# Bloch–Messiah decomposition: limits and scaling in a quenched three-ion chain

## 1. The decomposition

For $n$ modes set $\xi=(x_1,\dots,x_n,p_1,\dots,p_n)^T$ and $a_k=(x_k+ip_k)/\sqrt2$, with

$$[\xi_j,\xi_k]=i\Omega_{jk},\qquad \Omega=\begin{pmatrix}0&\mathbb 1\\-\mathbb 1&0\end{pmatrix}.$$

A Gaussian unitary acts as $G^\dagger\xi G=S\xi+d$, with $S$ and $d$ real. Preserving the commutators makes $S$ symplectic: $S\Omega S^T=\Omega$.

The matrix $M=SS^T$ is symmetric, positive definite and symplectic, so $M\Omega=\Omega M^{-1}$. If $Mv=\lambda v$, then $-\Omega v$ has eigenvalue $1/\lambda$. The eigenspace with $\lambda=1$ is invariant under $\Omega$ and also splits into such pairs. Choose an orthonormal basis of pairs, with $\lambda_k=e^{-2r_k}\le1$ for $v_k$. The matrix $O_1$ with columns $v_1,\dots,v_n,-\Omega v_1,\dots,-\Omega v_n$ is orthogonal and commutes with $\Omega$, hence is symplectic.

With $r=\mathrm{diag}(r_k)$ and $D=\mathrm{diag}(e^{-r},e^{r})$ we have $M=O_1D^2O_1^T$. Then $O_2=D^{-1}O_1^TS$ is symplectic and obeys $O_2O_2^T=\mathbb 1$, so

$$S=O_1DO_2 .$$

An orthogonal symplectic matrix commutes with $\Omega$ and thus has the form $\begin{pmatrix}X&-Y\\Y&X\end{pmatrix}$. It sends $a\to(X+iY)a$ with $X+iY\in U(n)$: a passive network, which conserves the number of quanta. Let $O_1$ correspond to $U$ and $O_2$ to $V^\dagger$. Since $D$ sends $a_k\to a_k\cosh r_k-a_k^\dagger\sinh r_k$, the output for $d=0$ is

$$b=Aa+Ba^\dagger,\qquad A=U\cosh r\,V^\dagger,\qquad B=-U\sinh r\,V^T .$$

The first network leaves the vacuum unchanged. A pure Gaussian state $G|0\rangle$ is therefore made by single-mode squeezers, one passive network and a displacement. Before displacement it holds

$$N=\mathrm{tr}\,BB^\dagger=\sum_k\sinh^2r_k=\tfrac14\mathrm{tr}\,SS^T-\tfrac n2 \tag{1}$$

quanta. Write $N_k=\sinh^2r_k$.

## 2. Model and dimensional analysis

Three ions of mass $m$ and charge $e$ sit in a harmonic trap of axial angular frequency $\omega_z$. One transverse frequency is lowered from $\omega_i$ to $\omega_f$; the other is high enough to keep the chain linear. Premises: initial ground state, no damping, a fixed trap centre ($d=0$), and a potential expanded to second order, where the three directions decouple.

The equilibrium positions are $(-u,0,u)\ell$, with $\ell^3=e^2/(4\pi\varepsilon_0m\omega_z^2)$. Force balance, $u=1/u^2+1/(2u)^2$, gives $u^3=5/4$. A pair at distance $\rho\ell$ lowers the transverse stiffness of its relative displacement by $m\omega_z^2/\rho^3$. At transverse frequency $\omega$ the stiffness matrix is $m(\omega^2\mathbb 1-\omega_z^2C)$, with

$$C=\frac1{10}\begin{pmatrix}9&-8&-1\\-8&16&-8\\-1&-8&9\end{pmatrix}.$$

The eigenvalues are $c_k=0,\,1,\,12/5$. They belong to the centre-of-mass mode $(1,1,1)/\sqrt3$, the tilt mode $(1,0,-1)/\sqrt2$ and the zigzag mode $(1,-2,1)/\sqrt6$. These vectors form an orthogonal matrix $E$ independent of $\omega$, so each mode evolves separately. The initial and final mode frequencies obey

$$\nu_k^2=\omega_i^2-c_k\omega_z^2,\qquad \mu_k^2=\omega_f^2-c_k\omega_z^2,\qquad \nu_k^2-\mu_k^2=\Delta\equiv\omega_i^2-\omega_f^2 .$$

We require stability: $\omega_f>\omega_c=\sqrt{12/5}\,\omega_z$.

Add a hold time $t$ and a ramp time $\tau$. The eight quantities $m$, $e^2/4\pi\varepsilon_0$, $\hbar$, $\omega_z$, $\omega_i$, $\omega_f$, $t$, $\tau$ involve three dimensions and form five groups:

$$\frac{\omega_i}{\omega_f},\qquad\frac{\omega_z}{\omega_f},\qquad\omega_zt,\qquad\omega_z\tau,\qquad g=\frac{\hbar}{m\omega_z\ell^2}.$$

The linear equations of motion contain frequencies and times but no $m$, $e$ or $\hbar$. Hence the $r_k$ are independent of $g$.

## 3. Sudden quench: depth

A mode coordinate $q_k$ and its momentum are continuous across a jump. The quadrature $x_k=\sqrt{m\nu_k/\hbar}\,q_k$ is therefore rescaled by $\sqrt{\mu_k/\nu_k}$, and $p_k$ by the inverse. Take the initial mode operators as inputs, and the final ones, combined by $E$ into one operator per ion, as outputs. Then $U=E$, $V=\mathbb 1$ and

$$r_k=\tfrac12\ln\frac{\nu_k}{\mu_k}=\tfrac14\ln(1+\delta_k),\qquad N_k=\frac{(\nu_k-\mu_k)^2}{4\nu_k\mu_k},\qquad\delta_k=\frac{\Delta}{\mu_k^2}. \tag{2}$$

All modes lie on one curve, $4N_k=(1+\delta_k)^{1/2}+(1+\delta_k)^{-1/2}-2$. Binomial expansion gives

$$N_k=\frac{\delta_k^2}{16}\left[1-\delta_k+O(\delta_k^2)\right]\qquad(\text{shallow, }\delta_k\ll1),$$

$$N_k=\frac{\sqrt{\delta_k}}4-\frac12+\frac3{8\sqrt{\delta_k}}+O(\delta_k^{-3/2})\qquad(\text{deep, }\delta_k\gg1). \tag{3}$$

The leading terms cross at $\delta=2^{4/3}$, or 2.52. One quantum is reached at $\delta=16+12\sqrt2$, or 33.0.

## 4. Sudden quench: Coulomb coupling

**Weak coupling**, $\omega_z\ll\omega_f$. Expanding (2),

$$r_k=\tfrac12\ln\frac{\omega_i}{\omega_f}+\frac{c_k\omega_z^2}4\left(\frac1{\omega_f^2}-\frac1{\omega_i^2}\right)+O\!\left(\frac{\omega_z^4}{\omega_f^4}\right).$$

At leading order the $r_k$ coincide. The real network $E$ then commutes with $D$ and is absorbed by the vacuum, leaving three independently squeezed ions.

**Near the zigzag threshold.** Put $\epsilon=(\omega_f^2-\omega_c^2)/\omega_z^2$, so that $\mu_3=\omega_z\sqrt\epsilon$. Then

$$r_3=\tfrac12\ln\frac{\nu_3}{\omega_z}-\tfrac14\ln\epsilon,\qquad N_3=\frac{\nu_3}{4\omega_z\sqrt\epsilon}-\frac12+\frac{\omega_z\sqrt\epsilon}{4\nu_3}.$$

As $\epsilon\to0$, $N_1$ and $N_2$ stay finite and one squeezer dominates.

**Crossover.** If all modes are shallow or all are deep, $N_k\propto\mu_k^{-2\sigma}$ at leading order, with $\sigma=2$ or $1/2$ respectively. Thus

$$\frac{N_1+N_2}{N_3}=\left(\frac\epsilon{\epsilon+12/5}\right)^\sigma+\left(\frac\epsilon{\epsilon+7/5}\right)^\sigma .$$

This ratio rises monotonically from 0 to 2. The zigzag mode holds more than half the quanta for $\epsilon$ below 4.44 (shallow) or 0.608 (deep).

## 5. Hold time

Jump back to $\omega_i$ after a time $t$, and drop the mode index. In the initial quadratures, oscillation at frequency $\mu$ gives

$$S(t)=\begin{pmatrix}\cos\mu t&(\nu/\mu)\sin\mu t\\-(\mu/\nu)\sin\mu t&\cos\mu t\end{pmatrix}.$$

By (1),

$$N(t)=\frac{\Delta^2}{4\nu^2\mu^2}\sin^2\mu t=\sinh^2(2r)\,\sin^2\mu t ,$$

with $r$ from (2). At $t=\pi/2\mu$ the two jumps add to a squeeze parameter $2r$. For $\mu t\ll1$,

$$N(t)=\left(\frac{\Delta\,t}{2\nu}\right)^2\left[1-\frac{\mu^2t^2}3+\dots\right].$$

The leading term reaches the peak value at the crossover $t=1/\mu$. As $\mu\to0$ at fixed $t$, $N(t)\to(\nu t/2)^2$, which is finite although (2) diverges.

**Role of $g$.** From $S(t)$, the zigzag variance peaks at $q_{\max}^2=\hbar\nu_3/(2m\mu_3^2)$. By reflection symmetry the next term of the zigzag potential is quartic, with dimensional scale $m\omega_z^2q^4/\ell^2$. Its ratio to the quadratic scale $m\mu_3^2q^2$ is

$$\frac{q_{\max}^2}{\epsilon\ell^2}=\left(\frac{\epsilon_*}\epsilon\right)^2,\qquad\epsilon_*=\sqrt{\frac{g\nu_3}{2\omega_z}} .$$

For a sudden jump held long enough to reach this peak ($t\ge\pi/2\mu_3$), the harmonic premise thus requires $\epsilon\gg\epsilon_*$. At fixed frequency ratios, $\epsilon_*\propto(\omega_z/m)^{1/6}$.

## 6. Ramp time

Replace the single jump by $\omega^2=\omega_i^2-\Delta s$, where $s=[1+\tanh(t/\tau)]/2$ and $t$ now runs over all times. In the variable $s$, the mode equation $\ddot f+(\nu^2-\Delta s)f=0$ reduces to the hypergeometric equation. With $\eta=(\nu-\mu)\tau/2$, the solution that starts as $e^{-i\nu t}$ is

$$f=s^{-i\nu\tau/2}(1-s)^{i\mu\tau/2}\,{}_2F_1(-i\eta,\,1-i\eta;\,1-i\nu\tau;\,s).$$

Gauss's connection formula at $s\to1$ gives the coefficient of $e^{+i\mu t}$:

$$\beta=\frac{\Gamma(1-i\nu\tau)\,\Gamma(i\mu\tau)}{\Gamma(-i\eta)\,\Gamma(1-i\eta)} .$$

Rescaling to the final quadratures gives $|B|^2=(\mu/\nu)|\beta|^2$. Using $|\Gamma(iy)|^2=\pi/(y\sinh\pi y)$ and $\Gamma(1+z)=z\Gamma(z)$,

$$N_\tau=\frac{\sinh^2[\pi(\nu-\mu)\tau/2]}{\sinh\pi\nu\tau\,\sinh\pi\mu\tau}=\frac{\left(1-e^{-\pi(\nu-\mu)\tau}\right)^2}{\left(1-e^{-2\pi\nu\tau}\right)\left(e^{2\pi\mu\tau}-1\right)}. \tag{4}$$

Expanding the first form for fast ramps and the second otherwise:

- **Sudden**, $\nu\tau\ll1$: $N_\tau=\dfrac{(\nu-\mu)^2}{4\nu\mu}\left[1-\dfrac{\pi^2(\nu+\mu)^2\tau^2}{12}+\dots\right]$, which recovers (2).
- **Intermediate**, $1/\nu\ll\tau\ll1/\mu$: $N_\tau\simeq\dfrac1{2\pi\mu\tau}-\dfrac12$, independent of $\nu$.
- **Adiabatic**, $\mu\tau\gg1$ and $(\nu-\mu)\tau\gg1$: $N_\tau=e^{-2\pi\mu\tau}\left[1-2e^{-\pi(\nu-\mu)\tau}+e^{-2\pi\mu\tau}+\dots\right]$.

For $\mu\ll\nu$, the sudden value $\nu/4\mu$ meets the intermediate law at $\tau_1=2/(\pi\nu)$. Exponential decay sets in at $\tau_2=1/(2\pi\mu)$. The width of the intermediate window, $\tau_2/\tau_1=\nu/4\mu$, equals the leading sudden occupation.

## 7. Numbers for a model Ca⁺ chain

Take a mass of 40 amu. The assumed trap has $\omega_z/2\pi$ = 1 MHz, $\omega_i/2\pi$ = 3 MHz and $\omega_f/2\pi$ = 1.56 MHz; the assumed ramp time is 100 ns. The ion spacing is then 4.79 µm, the threshold is $\omega_c/2\pi$ = 1.549 MHz, and $\epsilon$ = 0.0336.

| Mode | $\nu_k/2\pi$ (MHz) | $\mu_k/2\pi$ (MHz) | $\delta_k$ | $r_k$, jump | $N_k$, jump | $N_\tau$, ramp |
|---|---|---|---|---|---|---|
| centre of mass | 3 | 1.56 | 2.70 | 0.327 | 0.111 | 0.00188 |
| tilt | 2.83 | 1.20 | 4.58 | 0.430 | 0.196 | 0.00823 |
| zigzag | 2.57 | 0.183 | 195 | 1.32 | 3.02 | 0.925 |

The jump creates 3.33 quanta, 90.8% of them in the zigzag mode. The centre-of-mass mode lies near the shallow–deep crossover. The zigzag mode is deep, and the three terms of (3) give 3.02 quanta.

Jumping back after 1364 ns leaves 48.6 zigzag quanta. The peak rms amplitude is $q_{\max}$ = 98.3 nm. With $g$ = 1.28 × 10⁻⁵, the anharmonic scale is $\epsilon_*$ = 0.00405, so $(\epsilon_*/\epsilon)^2$ = 0.015.

The zigzag ramp crossovers are $\tau_1$ = 39.4 ns and $\tau_2$ = 138 ns. The assumed ramp lies between them. By (4) it lowers the total to 0.935 quanta and raises the zigzag share to 98.9%.

The zigzag occupation $N_\tau$ from (4) is plotted against the ramp time, at fixed $\nu_3/2\pi$ = 2.57 MHz and $\mu_3/2\pi$ = 0.183 MHz. It stays near the sudden value of 3.02 quanta for $\tau\ll\tau_1$ and approaches $e^{-2\pi\mu_3\tau}$ for $\tau\gg\tau_2$. The intermediate window spans only a factor $\tau_2/\tau_1$ = 3.5, so the curve remains visibly below the leading term $1/(2\pi\mu_3\tau)$ of the intermediate law.

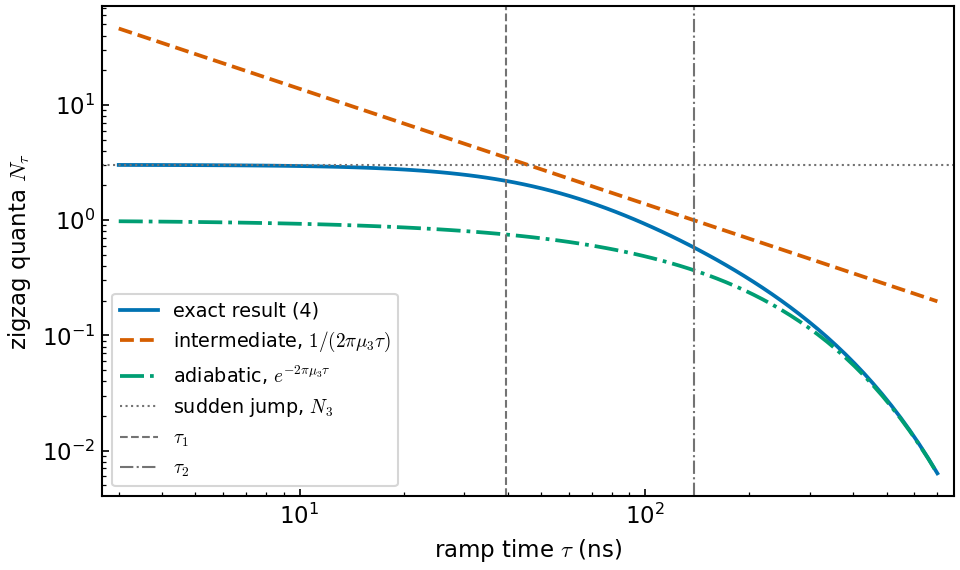

